# Least-squares projection of a hopping block onto two-centre form

## Conventions and statement

**The block.** Atom 1 carries a shell of angular momentum $l$, atom 2 a shell of angular momentum $l'$, and the unit vector $\mathbf n$ points from 1 to 2. The hopping block is the $(2l+1)\times(2l'+1)$ matrix $H_{\mu\nu}=\langle 1,l\mu|\hat H|2,l'\nu\rangle$. The orbitals are taken to be real and orthonormal, and $\hat H$ to be real and independent of spin, so $H$ is real. Hermiticity makes the block from 2 to 1 equal to $H^T$; it does not make $H$ itself symmetric.

**The bond frame.** The orbitals of a shell are taken to transform as real spherical harmonics, with the same axes and sign conventions on both atoms. In the bond frame the polar axis is $\mathbf n$. The orbitals are labelled $0$, or $mc$ and $ms$ for the azimuthal factors $\cos m\varphi$ and $\sin m\varphi$ with $m\ge1$; these two form the real $\pm m$ pair. Put $L=\min(l,l')$ and $d_m=2-\delta_{m0}$. A block has *two-centre form* if, in this frame, elements between unequal labels vanish and the two diagonal elements of each pair are equal.

**Distance between blocks.** The trace product and its norm are

$$\langle X,Y\rangle=\mathrm{Tr}(X^TY)=\sum_{\mu\nu}X_{\mu\nu}Y_{\mu\nu},\qquad \|X\|^2=\langle X,X\rangle .$$

A change of axes acts as $X\to U_lXU_{l'}^T$ with orthogonal matrices $U_l$ and $U_{l'}$. These cancel under the trace, so products and distances are the same in every frame.

**The result.** The two-centre block $\bar H$ nearest to $H$ has the parameters $V_m\equiv V_{ll'm}$ given in the bond frame by

$$V_0=H_{00},\qquad V_m=\tfrac12\left(H_{mc,mc}+H_{ms,ms}\right)\quad(1\le m\le L),\tag{1}$$

and the squared residual is

$$\rho^2\equiv\|H-\bar H\|^2=\|H\|^2-\sum_{m=0}^{L}d_mV_m^2 .\tag{2}$$

Three p orbitals transform as a vector. With $P=\mathbf n\mathbf n^T$ and $Q=\mathbb 1-P$, the p–p result in any Cartesian frame is

$$\bar H=V_\sigma P+V_\pi Q,\qquad V_\sigma=\mathbf n^TH\mathbf n,\qquad V_\pi=\tfrac12\left(\mathrm{Tr}\,H-\mathbf n^TH\mathbf n\right).\tag{3}$$

**Why the silicon block has four elements.** Take silicon in the diamond structure with cube edge $a$, and let $\hat H$ have the symmetry of the crystal. Atom 1 lies at the origin and its second neighbour, atom 2, at $\tfrac a2(1,1,0)$. Both are bonded to a bridging atom at $\tfrac a4(1,1,1)$.

The mirror $x\leftrightarrow y$ leaves all three atoms in place. It requires $H_{xx}=H_{yy}$, $H_{xy}=H_{yx}$, $H_{xz}=H_{yz}$ and $H_{zx}=H_{zy}$. The twofold axis along $z$ through the bridging atom exchanges atoms 1 and 2, so it relates the block to its transpose: $H=OH^TO$ with $O=\mathrm{diag}(-1,-1,1)$. This adds $H_{zx}=-H_{xz}$. In the order $p_x,p_y,p_z$,

$$H=\begin{pmatrix}A&C&D\\C&A&D\\-D&-D&B\end{pmatrix},\qquad \mathbf n=\frac{(1,1,0)^T}{\sqrt2}.\tag{4}$$

## First derivation: minimising over the parameters

**What is being fitted.** Every two-centre block can be written as $\sum_{m=0}^L v_mT_m$ with trial values $v_m$. In the bond frame the Slater–Koster structure matrix $T_0$ has a single 1, at position $(0,0)$. For $m\ge1$, $T_m$ has a 1 at $(mc,mc)$ and at $(ms,ms)$. All other entries are zero. The quantity to be minimised is

$$F(v)=\Big\|H-\sum_m v_mT_m\Big\|^2 .$$

**Orthogonal, but not normalised.** Different $T_m$ have their nonzero entries at different positions, and $T_m$ has $d_m$ of them. Hence

$$\langle T_m,T_{m'}\rangle=d_m\,\delta_{mm'} .$$

Because the trace product does not depend on the axes, this also holds in the crystal frame, where the $T_m$ are filled with direction cosines.

**Completing the square.** Put $b_m=\langle T_m,H\rangle$. Orthogonality removes all products of different $v_m$:

$$F=\|H\|^2-2\sum_m b_mv_m+\sum_m d_mv_m^2
=\|H\|^2-\sum_m\frac{b_m^2}{d_m}+\sum_m d_m\Big(v_m-\frac{b_m}{d_m}\Big)^2 .$$

The last sum is non-negative and vanishes at the single point $v_m=b_m/d_m$, which is therefore the unique global minimum. In the bond frame $b_0=H_{00}$ and $b_m=H_{mc,mc}+H_{ms,ms}$, which gives (1). Inserting $b_m=d_mV_m$ in the remaining terms gives (2). The parameters decouple: fixing one of them at any value leaves the best values of the others unchanged.

**Where the residual sits.** For any two numbers, $x^2+y^2-2[(x+y)/2]^2=(x-y)^2/2$. Applied to each pair in (2), this gives the bond-frame expression

$$\rho^2=\sum_{\mu\ne\nu}H_{\mu\nu}^2+\frac12\sum_{m=1}^{L}\left(H_{mc,mc}-H_{ms,ms}\right)^2 .$$

The residual consists of the couplings between unequal labels and the splittings within pairs. It vanishes if and only if $H$ has two-centre form.

**A p–p block need not be rotated.** The orbital labelled $0$ points along $\mathbf n$, and the $m=1$ pair spans the plane normal to it. Thus $T_0=P$ and $T_1=Q$ in any Cartesian frame. Then $b_0=\mathrm{Tr}(PH)=\mathbf n^TH\mathbf n$ and $b_1=\mathrm{Tr}(QH)=\mathrm{Tr}\,H-\mathbf n^TH\mathbf n$. Division by $d_0=1$ and $d_1=2$ gives (3).

**The silicon block by traces.** From (4),

$$\mathbf n^TH\mathbf n=A+C,\qquad \mathrm{Tr}\,H=(A+C)+(A-C)+B,\qquad \|H\|^2=2(A^2+C^2)+B^2+4D^2 .$$

Use $2(A^2+C^2)=(A+C)^2+(A-C)^2$ in (2) and define $\Delta=\tfrac12(A-C-B)$. The result is

$$V_\sigma=A+C,\qquad V_\pi=\tfrac12(A-C+B),\qquad \rho^2=2\Delta^2+4D^2 .\tag{5}$$

The four elements have been traded for two fitted parameters and two defects, $\Delta$ and $D$. Two-centre form requires both $A-C=B$ and $D=0$.

## Second derivation: averaging over the symmetry of a bond

**Two-centre form as an invariance.** Let $G$ be the group of rotations $R_\chi$ by an angle $\chi$ about the bond, together with the reflections $R_\chi M$, where $M$ is the mirror $\varphi\to-\varphi$. An element $g$ acts on a block by

$$g\cdot H=U_l(g)\,H\,U_{l'}(g)^T .$$

The kinetic energy and potentials spherical about atoms 1 and 2 are unchanged by $G$, so a block built from these terms obeys $g\cdot H=H$. This route seeks the nearest invariant block without presupposing its shape.

**The average is invariant.** Define

$$H_G=\frac1{4\pi}\int_0^{2\pi}\left[R_\chi\cdot H+(R_\chi M)\cdot H\right]d\chi .$$

A further rotation shifts $\chi$. A further reflection exchanges the two terms and reverses $\chi$, because $MR_\chi=R_{-\chi}M$. Neither changes an integral over a full period, so $g\cdot H_G=H_G$. The same relation allows the average to be taken over rotations first and over the mirror afterwards.

**The average is the nearest invariant block.** Let $K$ be any invariant block. Since $g$ preserves the trace product,

$$\langle K,g\cdot H\rangle=\langle g\cdot K,g\cdot H\rangle=\langle K,H\rangle .$$

Averaging over $g$ gives $\langle K,H-H_G\rangle=0$. The difference $H-H_G$ is thus orthogonal to every invariant block, including $H_G-K$, and

$$\|H-K\|^2=\|H-H_G\|^2+\|H_G-K\|^2 .\tag{6}$$

The unique minimum lies at $K=H_G$.

**What the rotations remove.** Under $R_\chi$ the orbital $0$ is unchanged, and the pair $(mc,ms)$ is transformed by $r(m\chi)$, where $r(\theta)=\mathbb 1\cos\theta+J\sin\theta$. Here

$$J=\begin{pmatrix}0&-1\\1&0\end{pmatrix},\qquad Z=\begin{pmatrix}1&0\\0&-1\end{pmatrix},\qquad W=\begin{pmatrix}0&1\\1&0\end{pmatrix}.$$

A sub-block joining $m$ to $m'\ne m$ acquires products of Fourier components of different order in $\chi$, and these average to zero. The element $H_{00}$ is unchanged. A sub-block with $m=m'\ge1$ can be expanded as $X=x_0\mathbb 1+x_1J+x_2Z+x_3W$. The matrices $\mathbb 1$ and $J$ commute with $r(\theta)$, whereas

$$rZr^T=Z\cos2\theta+W\sin2\theta,\qquad rWr^T=W\cos2\theta-Z\sin2\theta .$$

With $\theta=m\chi$ both of these average to zero, leaving $x_0\mathbb 1+x_1J$.

**Why the mirror is needed.** The antisymmetric term $x_1J$ survives all rotations, although it is not of two-centre form. The mirror acts on each pair as $Z$, and $ZJZ=-J$, so the mirror average removes it. What remains is $x_0\mathbb 1$ with $x_0=\tfrac12\mathrm{Tr}\,X$, the mean of the two diagonal elements.

Every average therefore has two-centre form, and every two-centre block is left unchanged by $G$. The invariant blocks and the two-centre blocks are the same set, so $H_G=\bar H$, with the parameters (1). Setting $K=0$ in (6) gives $\rho^2=\|H\|^2-\|H_G\|^2$. Each $V_m$ occurs $d_m$ times in $H_G$, which gives (2).

**The p–p average in Cartesian form.** Define the antisymmetric matrix $N$ by $N\mathbf v=\mathbf n\times\mathbf v$. Rodrigues' formula reads $R_\chi=P+Q\cos\chi+N\sin\chi$. The squares of the sine and cosine average to $\tfrac12$ and the cross terms to zero, so

$$\frac1{2\pi}\int_0^{2\pi}R_\chi HR_\chi^T\,d\chi=PHP+\tfrac12\left(QHQ+NHN^T\right).$$

In the plane normal to $\mathbf n$, $N$ acts as $J$. Conjugation by $J$ keeps $\mathbb 1$ and $J$ and reverses $Z$ and $W$, so the right side equals

$$(\mathbf n^TH\mathbf n)\,P+\tfrac12\mathrm{Tr}(QH)\,Q+\tfrac12\langle N,H\rangle\,N .$$

The mirror keeps $P$ and $Q$ and reverses $N$. Averaging over it leaves (3).

**The residual is a variance.** Expand $\|H-g\cdot H\|^2=2\|H\|^2-2\langle H,g\cdot H\rangle$ and average over $G$. The orthogonality found above gives $\langle H,H_G\rangle=\|H_G\|^2$, so

$$\rho^2=\tfrac12\,\operatorname{mean}_{g\in G}\|H-g\cdot H\|^2 .\tag{7}$$

The residual can thus be found from the change of the block under rotations and reflections, without any fitted parameter.

**The silicon block by rotation.** Take the right-handed axes $\mathbf n$, $\mathbf t=(-1,1,0)^T/\sqrt2$ and $\mathbf z=(0,0,1)^T$. In this bond frame (4) becomes

$$H=\begin{pmatrix}A+C&0&\sqrt2D\\0&A-C&0\\-\sqrt2D&0&B\end{pmatrix}.$$

The direction $\mathbf z$ lies in the plane of the three atoms and $\mathbf t$ is normal to it. So $2\Delta$ is the difference between the out-of-plane and in-plane $\pi$ hoppings, and $D$ couples the $\sigma$ orbital to the in-plane $\pi$ orbital.

The mirror $\mathbf t\to-\mathbf t$ leaves this block unchanged, so the rotations suffice. They keep $A+C$, remove the $D$ entries and replace $A-C$ and $B$ by their mean. The $D$ entries turn through $\chi$ and the term $\Delta Z$ through $2\chi$, which gives

$$\|H-R_\chi\cdot H\|^2=8\Delta^2\sin^2\chi+8D^2(1-\cos\chi).$$

Half the mean of this expression is $2\Delta^2+4D^2$. By (7), all of (5) is recovered.

**A numerical block.** Assume the model values $A$ = 0.12 eV, $B$ = −0.16 eV, $C$ = 0.18 eV and $D$ = 0.04 eV. The following numbers belong to this model block with the symmetry of silicon.

| Quantity | Value |
|---|---|
| $V_\sigma$ | 0.300 eV |
| $V_\pi$ | −0.110 eV |
| $\Delta$ | 0.0500 eV |
| $\Vert H\Vert^2$ | 0.1256 eV² |
| $\sum_m d_mV_m^2$ | 0.1142 eV² |
| $2\Delta^2$ | 0.0050 eV² |
| $4D^2$ | 0.0064 eV² |

The residual is $\rho$ = 0.107 eV, and $\rho^2$ is 9.08 percent of $\|H\|^2$.

How much does this block change when it is turned about the bond? The plot shows $\|H-R_\chi\cdot H\|^2$ for $\Delta$ = 0.0500 eV and $D$ = 0.04 eV over half a turn, the other half being its mirror image: the term $8\Delta^2\sin^2\chi$ peaks at a quarter turn, and the term $8D^2(1-\cos\chi)$ at a half turn. A two-centre block would give zero at every angle, whereas here the total has the mean $2\rho^2$ = 0.0228 eV² required by (7), marked by the horizontal line.

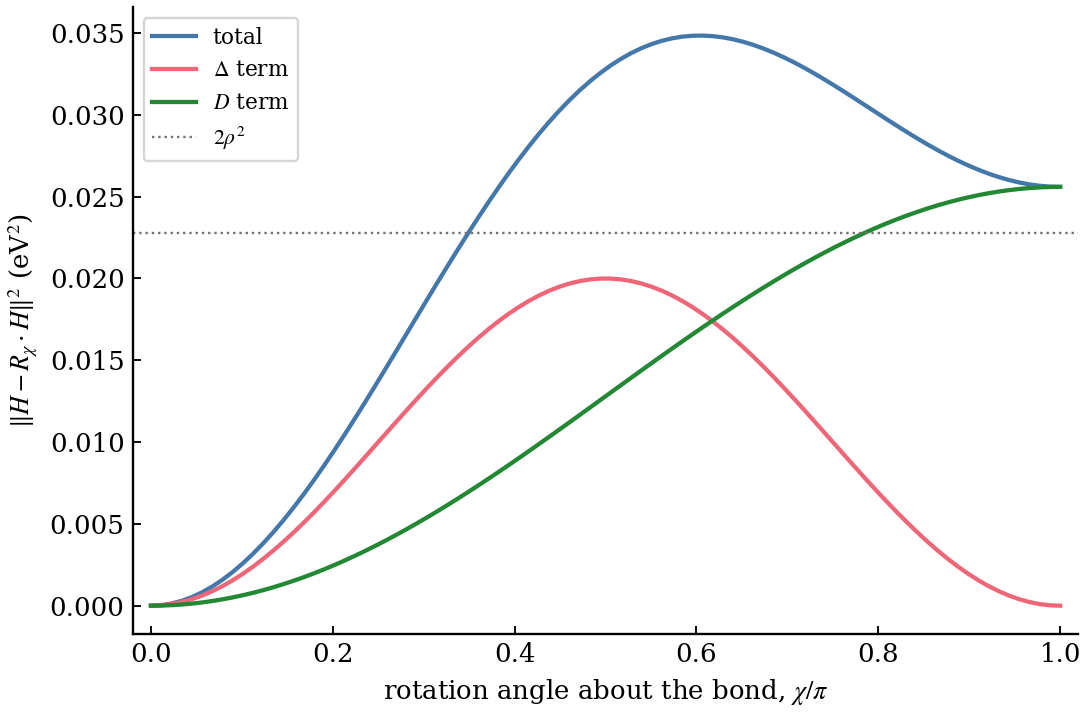

## What each route assumes

**The first route assumes a list of matrices.** It takes the $T_m$ as given and uses their orthogonality under the trace product. It uses no group average, and it applies to any set of nonzero, mutually orthogonal matrices. For linearly independent matrices that are not orthogonal, setting the derivatives of $F$ to zero gives the coupled equations $\sum_{m'}\langle T_m,T_{m'}\rangle V_{m'}=\langle T_m,H\rangle$.

**The second route assumes a group and an invariant scalar product.** It needs the action of $G$ on both shells, reflections included, and it derives the shape of the $T_m$. The crystal need not have the symmetry $G$, since $g$ acts on the block. The proof of (6) used no property of the scalar product beyond its invariance. Every $G$-invariant scalar product therefore gives the same parameters (1), while the coefficients in (2) belong to the trace product.

**Both depend on how elements are counted.** The trace norm counts $A$ and $C$ twice, $B$ once and $D$ four times. A fit that counts each independent element of (4) once minimises instead

$$F_4=\Big(A-\frac{v_\sigma+v_\pi}2\Big)^2+\Big(C-\frac{v_\sigma-v_\pi}2\Big)^2+(B-v_\pi)^2+D^2 .$$

The first two terms equal $\tfrac12(A+C-v_\sigma)^2+\tfrac12(A-C-v_\pi)^2$. The minimum has $v_\sigma=V_\sigma$, but

$$v_\pi=\tfrac13(A-C+2B)=V_\pi-\tfrac13\Delta ,$$

which is −0.127 eV for the model. This weighting is not invariant: it gives $\mathbf t\mathbf t^T$ the squared length $\tfrac12$ and $\mathbf z\mathbf z^T$ the squared length 1, although a quarter turn about the bond carries one into the other.

**Both assume common axes and signs.** Start from a two-centre p–p block $\mathrm{diag}(v_\sigma,v_\pi,v_\pi)$ and reverse the sign of one $\pi$ orbital on atom 2. The operator is unchanged, but the block becomes $\mathrm{diag}(v_\sigma,v_\pi,-v_\pi)$. Equations (1) and (2) then return $V_\pi=0$ and $\rho^2=2v_\pi^2$. The orbitals must be brought to a common convention before projecting.

**Orthonormal orbitals turn the residual into a bound on the bands.** Replace every second-neighbour p–p block of the diamond structure by its projection, and let $\mathcal E(\mathbf k)$ be the change of the Bloch matrix. By (3), a block and its reverse $H^T$ have the same symmetric projection, so $\mathcal E$ is Hermitian. Its Fourier coefficients are the residual blocks with reversed sign.

Each of the two atoms in the cell has $q$ = 12 second neighbours, and crystal symmetry makes all these blocks equivalent. By Parseval's theorem the Brillouin-zone mean of $\|\mathcal E\|^2$ is $2q\rho^2$. In an orthonormal basis the bands are the eigenvalues of the Hermitian Bloch matrix, and the Hoffman–Wielandt theorem bounds the sum of the squared shifts of the ordered eigenvalues by $\|\mathcal E\|^2$. With one s and three p orbitals per atom there are eight bands. Their root-mean-square shift over bands and zone is at most $\sqrt3\,\rho$, or 0.185 eV for the model.

**Both sort a block by its form, whatever its origin.** Write $H=H_2+Y$, where $H_2$ has two-centre form and $Y$ is the contribution of the environment. The projection is linear and leaves $H_2$ unchanged. The fitted parameters therefore absorb the projection $\bar Y$, and

$$\rho^2=\|Y\|^2-\|\bar Y\|^2\le\|Y\|^2 .$$

For an example, let an s orbital of energy $\varepsilon_s$ on the bridging atom couple to the p orbitals of atoms 1 and 2 through $w\mathbf u_1$ and $w\mathbf u_2$. Here $w$ is a hopping energy, and $\mathbf u_1=(1,1,1)^T/\sqrt3$ and $\mathbf u_2=(-1,-1,1)^T/\sqrt3$ point from these atoms to the bridge. Eliminating the s amplitude from the Schrödinger equation at energy $E\ne\varepsilon_s$ adds to the block the three-centre term

$$Y=\lambda\,\mathbf u_1\mathbf u_2^T,\qquad \lambda=\frac{w^2}{E-\varepsilon_s}.$$

It has the form (4) with $A=C=-\lambda/3$ and $B=D=\lambda/3$, and $\|Y\|^2=\lambda^2$. By (5) it adds $-2\lambda/3$ to $V_\sigma$ and $\lambda/6$ to $V_\pi$, and it leaves $\rho^2=\lambda^2/2$. Half of the squared norm of this three-centre term passes into the two-centre parameters. The residual $\rho$ is thus the norm of the part of $H$ that no two-centre parameters can represent, and a lower bound on the norm of the environment's contribution.